Slope coefficients of an ion-eroded surface inferred from etch depths

1. The problem

A surface under an ion beam recedes at a speed that depends on the local angle of incidence, and hence on its own slope. Expanded to second order, the equation for the height h(x, y, t) contains the terms (L_x/2) h_x² + (L_y/2) h_y². We shall express L_x and L_y through the angular dependence of the sputter yield, infer that dependence from depths etched into flat samples, and carry the errors of the depths through to the coefficients. Subscripts on h denote partial derivatives, and those on L label directions.

Eight flat samples of fused silica are each exposed for a time τ = 1000 s to Ar⁺ ions of 800 eV. The current density through a plane perpendicular to the beam is j = 0.5 mA/cm². Sample i is mounted with its normal at a nominal angle θ_i to the beam, and the etched depth d_i is read along that normal. The readings below are made for this exercise and rounded as data are; they are not measurements on the material.

θ_i (degrees) | d_i (nm)
0 | 405
20 | 404
30 | 433
40 | 441
50 | 470
60 | 448
70 | 382
75 | 271

Three kinds of error are specified, all Gaussian, of zero mean and independent of one another.

(a) Scatter. Each ln d_i has its own error ε_i, with standard deviation σ = 0.02.

(b) Gauge. The calibration of the depth gauge adds one common error γ to every ln d_i, with standard deviation σ_γ = 0.03.

(c) Stage. The zero of the tilt stage is off by an angle δ, so that the true angles are θ_i + δ. Its standard deviation is σ_δ = 0.2°.

Wanted are the parameters of the yield curve, the coefficients L_x and L_y at a true angle of incidence of 50°, and their uncertainties. In particular, we ask whether the data decide the signs of the two coefficients.

2. From the yield curve to the surface equation

The target is taken to be homogeneous and isotropic, with n atoms per unit volume. The beam is parallel and uniform, with flux J = j/e through a plane perpendicular to it, e being the elementary charge. An ion that arrives at an angle ψ to the local normal removes Y(ψ) atoms on average, and Y is a smooth function of cos ψ that does not change with time. The model contains no dependence of the yield on curvature, no transport along the surface, no redeposition and no erosion by reflected ions. Primes denote derivatives with respect to the angle, in radians.

Let the solid lie below z = h(x, y, t). The ions travel downward and toward +x, at an angle θ to the z axis with 0 ≤ θ < π/2. The unit vector pointing back to the source is then (−sin θ, 0, cos θ). With p = h_x, q = h_y and Γ = √(1 + p² + q²), the outward unit normal is (−p, −q, 1)/Γ. The scalar product of the two vectors gives the local angle of incidence:

cos ψ = (cos θ + p sin θ)/Γ.  (1)

We require p > −cot θ everywhere, so that no part of the surface descends more steeply than the ions and no part lies in shadow.

A unit area of surface receives J cos ψ ions per unit time, and each removes a volume Y/n. The surface therefore recedes along its normal at the speed

V(ψ) = (J/n) Y(ψ) cos ψ.  (2)

A displacement V dt along the normal lowers the height at fixed x and y by ΓV dt, so that

h_t = −Γ V(ψ).  (3)

To expand (3) for small slopes, first take θ > 0 and put ψ = θ + η. Through second order, the two sides of (1) read

cos θ − η sin θ − (η²/2) cos θ = cos θ + p sin θ − ½(p² + q²) cos θ.

At first order η = −p. At second order the term in η² on the left cancels the term in p² on the right, which leaves

η = −p + ½ q² cot θ.  (4)

A tilt in the plane of incidence changes the angle at first order, and a tilt across that plane changes it at second order. Taylor's theorem now gives

V(ψ) = V − V′p + ½ V″p² + ½ V′q² cot θ,

where V and its derivatives on the right are taken at θ. Multiplying by Γ = 1 + ½(p² + q²) and dropping terms of third and higher order, we obtain

h_t = −V + V′h_x + (L_x/2) h_x² + (L_y/2) h_y²,  (5)

L_x = −(V″ + V),  L_y = −(V + V′ cot θ).  (6)

The term V in each coefficient comes from the factor Γ, and the derivatives come from the change of the local angle. There is no term in h_y or h_x h_y, because (1) and Γ are even in q. The linear term translates a shallow profile along x with velocity −V′.

Inserting (2) into (6) expresses the coefficients through the yield:

L_x = −(J/n)(Y″ cos θ − 2Y′ sin θ),  L_y = −(J/n) Y′ cos²θ/sin θ.  (7)

Both vanish for a yield that is independent of angle. The same follows from (3), which for constant Y is linear in the slope, since Γ cos ψ = cos θ + p sin θ.

Normal incidence needs its own step, because (4) contains cot θ. For θ = 0, equation (1) gives Γ cos ψ = 1 and tan²ψ = p² + q², so that h_t = −(J/n) Y(ψ). As a smooth function of cos ψ the yield is even in ψ, and through second order Y(ψ) = Y(0) + ½ Y″(0)(p² + q²). Hence

L_x = L_y = −(J/n) Y″(0)  at θ = 0.  (8)

This is also the limit of (7), since Y′/sin θ tends to Y″(0).

3. A three-parameter yield curve

Equation (6) calls for two derivatives of a function that is known at eight points. We supply the missing information as a further premise: over the range of the data the yield has the form

Y(θ) = Y₀ u^f exp[−s(u − 1)],  u = sec θ,  (9)

with unknown constants Y₀, f and s. The erosion speed is then

V(θ) = V₀ u^(f − 1) exp[−s(u − 1)],  V₀ = JY₀/n.  (10)

Define w = f − su. Since du/dθ = u tan θ, differentiation of (9) gives

Y′/Y = w tan θ,
Y″/Y = w² tan²θ + wu² − su tan²θ.

In terms of these ratios, (7) reads L_x = −V(Y″/Y − 2 tan θ Y′/Y) and L_y = −V cot θ Y′/Y. With u² = 1 + tan²θ and w + su = f, the coefficients of (5) become

V′ = V(w − 1) tan θ,  L_x = −VK,  L_y = −Vw,  (11)

where

K = w + (w² − f) tan²θ.  (12)

At θ = 0 both L_x and L_y reduce to −V₀(f − s). This agrees with (8), because Y″(0) = Y₀(f − s).

The flux, the density and Y₀ enter (10) and (11) through the single combination V₀. The three numbers V₀, f and s therefore fix the slope coefficients, and neither J nor n has to be known separately.

4. Inversion

A flat sample is etched to the depth d = V(θ)τ. Choose a reference length d₀ = 1 nm and define

ζ_i = ln[d_i/(d₀ cos θ_i)],  ℓ_i = ln sec θ_i,  m_i = sec θ_i − 1,  a = ln(V₀τ/d₀).

Setting γ and δ aside until section 5, the logarithm of (10) gives

ζ_i = a + fℓ_i − s m_i + ε_i.  (13)

This is linear in the parameter vector β = (a, f, s). Let ξ(θ) = (1, ln u, 1 − u), and let X be the 8 × 3 matrix whose rows are the vectors ξ(θ_i). Then (13) reads ζ = Xβ + ε. The ε_i are independent Gaussian errors of equal variance, so the most likely β minimises the sum of squares of ζ − Xβ. Setting its gradient to zero gives the estimate

β* = Mζ,  M = (XᵀX)⁻¹Xᵀ.  (14)

To write this out, denote the average over the eight samples by ⟨ ⟩ and introduce centred sums such as S_ℓm = Σ(ℓ_i − ⟨ℓ⟩)(m_i − ⟨m⟩). The condition for a is a = ⟨ζ⟩ − f⟨ℓ⟩ + s⟨m⟩. After a is eliminated, the other two conditions are

f S_ℓℓ − s S_ℓm = S_ℓζ,  f S_ℓm − s S_mm = S_mζ.

With D = S_ℓℓ S_mm − S_ℓm², their solution is

f = (S_mm S_ℓζ − S_ℓm S_mζ)/D,  s = (S_ℓm S_ℓζ − S_ℓℓ S_mζ)/D.  (15)

The table lists the reduced data, together with the residuals ζ − Xβ* of the resulting fit.

θ_i (degrees) | ℓ_i | m_i | ζ_i | residual
0 | 0 | 0 | 6.0039 | 0.011
20 | 0.0622 | 0.0642 | 6.0636 | -0.021
30 | 0.1438 | 0.1547 | 6.2146 | 0.013
40 | 0.2665 | 0.3054 | 6.3556 | -0.010
50 | 0.4419 | 0.5557 | 6.5947 | 0.018
60 | 0.6931 | 1.0000 | 6.7979 | -0.020
70 | 1.0729 | 1.9238 | 7.0183 | 0.013
75 | 1.3516 | 2.8637 | 6.9537 | -0.004

The sums are S_ℓℓ = 1.71704, S_mm = 7.43662, S_ℓm = 3.51970, S_ℓζ = 1.30988 and S_mζ = 2.52881, and D = 0.3807. They give

f = 2.207,  s = 0.705,  V₀ = 0.4005 nm/s.

The sum of the squared residuals divided by σ² is χ² = 4.44. For eight readings and three linear parameters, χ² has the mean 5 and the standard deviation √10. The value found lies within one standard deviation of the mean, so the data are consistent with (9) and the stated scatter.

The flux is J = 3.12 × 10¹⁵ cm⁻² s⁻¹. If the model target is given an assumed density n = 7 × 10²² cm⁻³, its yield at normal incidence is Y₀ = nV₀/J = 0.90 atoms per ion. This figure belongs to the model and is not used below.

At θ = 50° the fitted parameters give w = 1.111 and K = -0.271. Equations (10) and (11) then yield

V = 0.462 nm/s,  V′ = 0.061 nm/s,
L_x = 0.125 nm/s,  L_y = -0.513 nm/s.

At normal incidence the same curve gives L_x = L_y = -0.602 nm/s. The fitted L_x thus has opposite signs at the two angles, whereas L_y is negative at both.

5. How the errors carry through

Scatter. Since MX is the unit matrix, (14) gives β* − β = Mε. The estimate is unbiased, and its covariance matrix is

C = σ²MMᵀ = σ²(XᵀX)⁻¹.  (16)

The entries that belong to f and s follow by inverting the 2 × 2 system that led to (15):

C_ff = σ²S_mm/D,  C_ss = σ²S_ℓℓ/D,  C_fs = σ²S_ℓm/D.

They depend on the chosen angles and on σ, and not on the readings. The standard deviations are 0.088 for f and 0.042 for s, and the correlation coefficient is

ρ = S_ℓm/√(S_ℓℓ S_mm) = 0.985.

It is close to 1 because the centred values of ℓ_i and m_i are nearly proportional. In (13), an increase of f can then be largely offset by an increase of s. The combination w = f − su benefits from this: its variance is C_ff − 2uC_fs + u²C_ss, which at 50° gives a standard deviation of 0.026, smaller than that of either f or s.

Now let Φ(β) be any derived quantity, and let g = ∂Φ/∂β be its gradient at the fitted parameters. To first order in the errors, which is the order kept throughout this section, a parameter error Δβ changes Φ by g·Δβ. The scatter therefore contributes the variance gᵀCg.

Equation (10) can be written V = (d₀/τ) cos θ exp(ξ·β), so the gradient of V is Vξ. The gradient of w is (0, 1, −u), and the partial derivatives of (12) are

K_f = 1 + (2w − 1) tan²θ,  K_s = −u(1 + 2w tan²θ).  (17)

The product rule applied to (11) gives

for V′:  g = V tan θ [(w − 1)ξ + (0, 1, −u)],
for L_x:  g = −V[Kξ + (0, K_f, K_s)],
for L_y:  g = −V[wξ + (0, 1, −u)].  (18)

At 50°, K_f = 2.74 and K_s = −6.47. These have opposite signs while C_fs is positive, so the cross term lowers the variance of L_x. The standard deviation from scatter is 0.026 nm/s. If the off-diagonal entries of C were dropped, it would come out as 0.16 nm/s, which exceeds L_x itself. The covariances must therefore accompany the fitted parameters if the sign of L_x is to be recovered from them.

Gauge. A common error γ adds γ times the first column of X to ζ. By MX = 1, the parameters shift by γe₁, with e₁ = (1, 0, 0). Thus f and s are unchanged, and V, V′, L_x and L_y are all multiplied by exp γ. The residuals are unchanged too, so χ² cannot reveal this error, and it cannot reverse a sign.

Stage. A sample mounted at θ_i + δ but entered in the fit at θ_i has its ln d_i changed by δ times V′/V. By (11) the change is δr_i, with

r_i = (f − s sec θ_i − 1) tan θ_i.

The parameters shift by δb, where b = Mr. With the fitted f and s,

b = (−0.0145, 7.40, 5.43) per radian,

and the inferred Φ is in error by δ g·b. For L_x this amounts to 0.12 nm/s per degree of offset, and for L_y to 0.0063 nm/s per degree. In this linear estimate, an offset of 1.0° would account for the whole of the inferred L_x.

Total. The three sources are independent, so their variances add:

σ_Φ² = gᵀCg + σ_γ²(g·e₁)² + σ_δ²(g·b)²,  (19)

with σ_δ in radians. At 50° the values and the standard deviations, all in nm/s, are as follows.

quantity | value | scatter | gauge | stage | total
V | 0.4616 | 0.0048 | 0.0138 | 0.0004 | 0.0146
V′ | 0.0611 | 0.0146 | 0.0018 | 0.0020 | 0.0149
L_x | 0.1249 | 0.0263 | 0.0037 | 0.0241 | 0.0359
L_y | -0.5128 | 0.0154 | 0.0154 | 0.0013 | 0.0218

The answer to the problem is

L_x = (0.125 ± 0.036) nm/s,  L_y = (-0.513 ± 0.022) nm/s.

Within the model, L_x is positive by 3.5 standard deviations and L_y is negative by 23. The relative error is larger for L_x, whose factor K is the difference of the two terms w = 1.11 and (f − w²) tan²θ = 1.38, each more than three times |K|. The gauge is the smallest source of error for L_x, and the stage is the smallest for L_y.

6. What the assumed form contributes

Equation (6) can also be estimated without (9), by replacing the derivatives with central differences. Let d₋, d_c and d₊ be the depths at 40°, 50° and 60°, and let Δ = 0.175 rad be the spacing of these angles. The difference estimates are

L_x ≈ −[d_c + (d₊ − 2d_c + d₋)/Δ²]/τ,
L_y ≈ −[d_c + (d₊ − d₋) cot θ/(2Δ)]/τ.

Each depth has an independent scatter σd to first order. The standard deviations of the two estimates from this source are therefore

for L_x:  (σ/(τΔ²)) √[d₊² + d₋² + (2 − Δ²)²d_c²],
for L_y:  (σ/τ) √[d_c² + (d₊² + d₋²) cot²θ/(4Δ²)].

For small Δ the first grows as 1/Δ² and the second as 1/Δ, so closer angles increase both. The readings give

L_x ≈ (1.20 ± 0.73) nm/s,  L_y ≈ (-0.487 ± 0.032) nm/s.

Each estimate agrees with the fitted value within two of its own standard deviations. For L_y the scatter error is 2.0 times that of the fit, and three readings suffice to fix the sign. For L_x it is 28 times that of the fit, and the estimate lies less than two standard deviations from zero. The central differences of these three readings thus leave the sign of L_x open, whereas the fit of the form (9) fixes it, as found in section 5. The uncertainties from (19) are conditional on that form.

7. Consequences of the fitted curve

Angles at which the signs change. The fit has f > s > 0, so w falls steadily from f − s at normal incidence and passes through zero at the angle θ_m given by

cos θ_m = s/f.

Since Y′/Y = w tan θ, this is the maximum of the yield. By (11), L_y is negative below θ_m and positive above it.

The zero of L_x is the zero of K. We have K = f − s > 0 at θ = 0 and K = −f tan²θ_m < 0 at θ_m. Differentiation of (12) gives

K′ = tan θ [2u²(w² − f) − su(1 + 2w tan²θ)].  (20)

Between these angles w is positive. Wherever w² ≥ f, equation (12) makes K positive. Once w² has fallen below f it stays there, and (20) makes K′ negative. Hence K has a single zero θ_c below θ_m, and the two coefficients have opposite signs, L_x > 0 > L_y, for θ_c < θ < θ_m.

Implicit differentiation of K = 0 and of cos θ_m = s/f gives the gradients to be used in (19):

for θ_c:  g = −(0, K_f, K_s)/K′, evaluated at θ_c,
for θ_m:  g = (0, s/f, −1)/(f sin θ_m).

Their first components vanish, so the gauge error drops out. Solving K = 0 numerically and including scatter and stage errors, we find

θ_c = (48.5 ± 0.4)°,  θ_m = (71.4 ± 0.5)°.

The working angle lies inside this interval, 1.5° above its lower end.

The angle of incidence θ runs in the figure from zero to just beyond the working angle, with L_x and L_y taken from (11) at the fitted f = 2.207, s = 0.705 and V₀ = 0.4005 nm/s, and with L_x flanked by curves one total standard deviation (19) above and below it. The two coefficients start together at -0.602 nm/s, but L_y stays negative over this range while L_x rises steeply through zero at θ_c. At 50° even the lower flanking curve has passed zero.

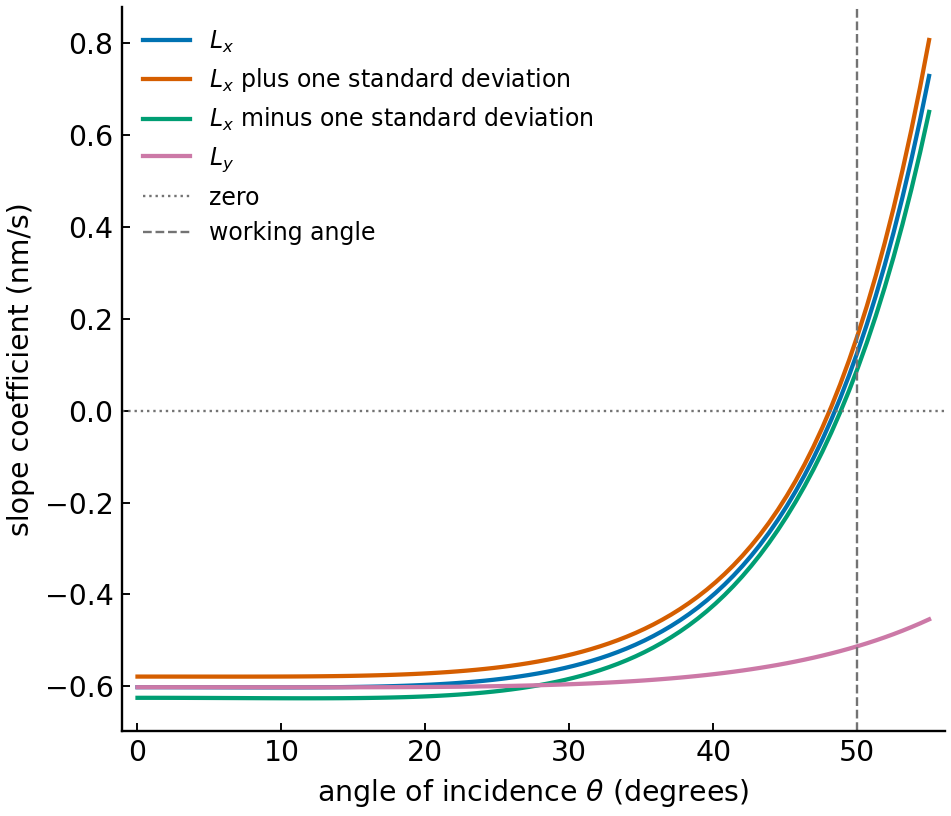

Mean erosion speed of a rippled surface. Suppose that at some instant the surface carries a ripple (μ/k) sin kx, with wave number k and slope amplitude μ. Over one period h_x averages to zero and h_x² to μ²/2. By (5), the mean height falls at the speed

V − L_x μ²/4 = V(1 + Kμ²/4).

For a ripple (μ/k) sin ky, the corresponding speed is

V − L_y μ²/4 = V(1 + wμ²/4).

Neither depends on the wavelength. Take μ = 0.1, which satisfies the condition for no shadows at 50°. A ripple with its wave vector along x then lowers the mean erosion speed by 0.068%, and one with its wave vector along y raises it by 0.28%. Averaging the unexpanded equation (3) over a period, with the same fitted yield, gives a decrease of 0.079% and an increase of 0.28%. At this angle the model surface erodes more slowly than a flat one when its ridges run across the plane of incidence, and faster when they run parallel to that plane.